THE 3 dB EDGE OF AN ARRAYED GRATING'S FREE SPECTRAL RANGE

1. The device and the conventions

A model silicon demultiplexer separates 4 channels, spaced by 2 THz, with one channel at a vacuum wavelength of 1310 nm. The channels fill one free spectral range (FSR), so FSR = 8 THz.

Neighbouring arms of the array differ in delay by τ = 1/FSR, taken as constant over the band. At the centre frequency ν₀ their phase difference is a multiple of 2π. Define the detuning

x = (ν − ν₀)/FSR.

The channels sit at x = k/4 with k = −1, 0, 1, 2. The channel k = 2 lies at x = 1/2, the edge of the FSR. Its wavelength is 1287.5 nm.

The arms end at pitch d on a lossless slab of effective index n_s. Directions are measured by u = n_s d sin θ/λ, where λ is the vacuum wavelength. The time factor is exp(−iωt), and the far field follows from the Fourier (paraxial) approximation:

F(u) = E(u) A(u − x), A(v) = Σₙ aₙ exp(−2πi n v).

E is the pattern of one aperture, normalised to ∫|E|² du = 1 over all u. It is taken as fixed over the band. The arm amplitudes aₙ are real, with Σ aₙ² = 1. The apertures do not overlap, so the launched power is ∫|F|² du = 1.

With M equal amplitudes, |A|² has unit integral over each period and concentrates at whole-number arguments as M grows. The diffraction orders then lie at u = x + m, with m a whole number. Each channel's receiver collects the order m = 0, at u = x. Loss means −10 log₁₀(collected power/launched power).

Pause and predict: at x = 1/2, where are the two orders nearest the axis?

They lie at u = +1/2 and u = −1/2, equally far from the axis.

2. A wrong attempt: tapering the edge loss away

WRONG: this section contains a deliberate error and reaches a false loss.

The plan is to taper every arm down to a narrow mouth, broaden the pattern E, and still collect one order. Let the mouth have width f d, with an assumed uniform field and an assumed fill factor f = 0.4.

(W1) With sinc z = sin(πz)/(πz), the normalised pattern is E(u) = √f sinc(f u).

(W2) Relative to the axis, the pattern has the level R(x) = |E(x)|²/|E(0)|² = sinc²(f x).

(W3) The receiver therefore collects the fraction R(x) of the launched power.

(W4) At the edge R(1/2) = 0.875, a loss of 0.579 dB. As f → 0, R(1/2) → 1, so a narrow enough taper removes the edge loss.

Pause and predict: apply W3 to the order at u = −1/2 as well. What do the two orders carry together?

3. The symptom

The pattern is symmetric, so W3 gives the second order the same fraction. Together the two orders would carry

2 R(1/2) = 1.75

times the launched power. A lossless slab cannot deliver more than 1.

4. The faulty line

The faulty line is W3. R(x) compares the edge with the centre of the same pattern. It does not compare the collected power with the launched power. A flat pattern makes the channels equal to one another, but it leaves the second order at the edge uncollected.

Pause and predict: which quantity should replace R(x)?

For many equal arms, the unit integral of |A|² over the lobe at u = x gives that order the power |E(x)|². The mended line is

collected fraction = |E(x)|² = f R(x).

5. The mended derivation

First comes a bound that holds for every symmetric element pattern, |E(−u)| = |E(u)|.

Step 1. At x = 1/2 the array factor is A(u − 1/2). Since the aₙ are real, A(−v) is the complex conjugate of A(v). Since n is a whole number, A(v + 1) = A(v). Hence

|A(−u − 1/2)| = |A(u + 1/2)| = |A(u − 1/2)|.

Pause and predict: what does this say about the power on the two sides of the axis?

Step 2. Multiplying by the symmetric |E| gives |F(−u)|² = |F(u)|². Each side of the axis carries half the launched power, and the orders at +1/2 and −1/2 carry equal power.

Step 3. The receiver for the order at +1/2 accepts light from u > 0 alone. It collects at most 1/2, so

edge loss ≥ 10 log₁₀ 2 = 3.01 dB.

The shape of E entered through its symmetry alone. A taper that keeps this symmetry cannot lower the bound.

Now return to the narrowed mouths. The edge order carries

|E(1/2)|² = f sinc²(f/2) = 0.350,

which is a loss of 4.56 dB. The two orders together carry 0.700 of the launched power, and the orders farther out carry the rest.

Pause and predict: does making the mouth still narrower help?

It does not in the limit f → 0: there f sinc²(f/2) → 0, and the loss grows without bound.

The best uniform mouth follows from y = πf/2, for which the edge fraction is (2/π) sin²y/y. Its derivative has the sign of 2y cos y − sin y. For 0 < y < π/2 this is positive while tan y/y < 2 and negative afterwards, because tan y/y rises steadily from 1. The maximum therefore satisfies tan y = 2y, which gives f = 0.742 and an edge loss of 3.36 dB. This is still above the bound.

6. The size of the error

Since the true fraction is f R(x), the attempt understates the loss of every channel by the same amount:

true loss − claimed loss = −10 log₁₀ f = 3.98 dB.

For the model demultiplexer with f = 0.4:

k = −1: wavelength 1321.5 nm, claimed 0.14 dB, true 4.12 dB
k = 0: wavelength 1310 nm, claimed 0 dB, true 3.98 dB
k = 1: wavelength 1298.7 nm, claimed 0.14 dB, true 4.12 dB
k = 2: wavelength 1287.5 nm, claimed 0.58 dB, true 4.56 dB

Pause and predict: how does the narrowed design compare with mouths that fill the whole pitch, f = 1?

With f = 1 and the same uniform field, the centre loss is 0 dB and the edge loss is 3.92 dB. Narrowing to f = 0.4 flattens the response by adding loss at the centre, and it makes the edge channel worse as well.

Edge loss at x = 1/2 is plotted against the fill factor f, for many equal arms with a uniform field in each mouth. The true loss is lowest at f = 0.742, where it is 3.36 dB, and stays above the one-order bound throughout. The false claim of W3 agrees with it only at f = 1 and drops below the bound towards zero as the mouths narrow, while the true loss climbs.

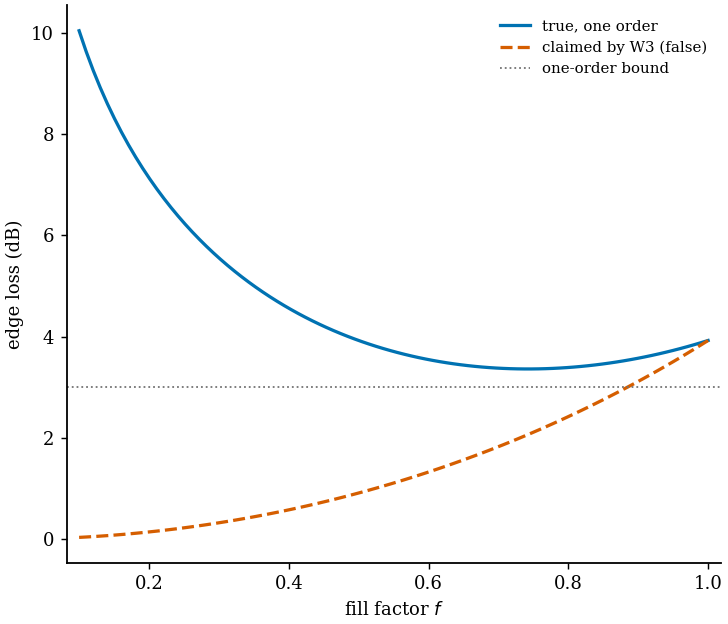

To pass the one-order bound, change what is collected. Place a second receiver at u = −1/2 and add the two detected powers. The edge fraction doubles to 2|E(1/2)|², which recovers 3.01 dB. For the narrowed mouths the edge loss becomes 1.55 dB.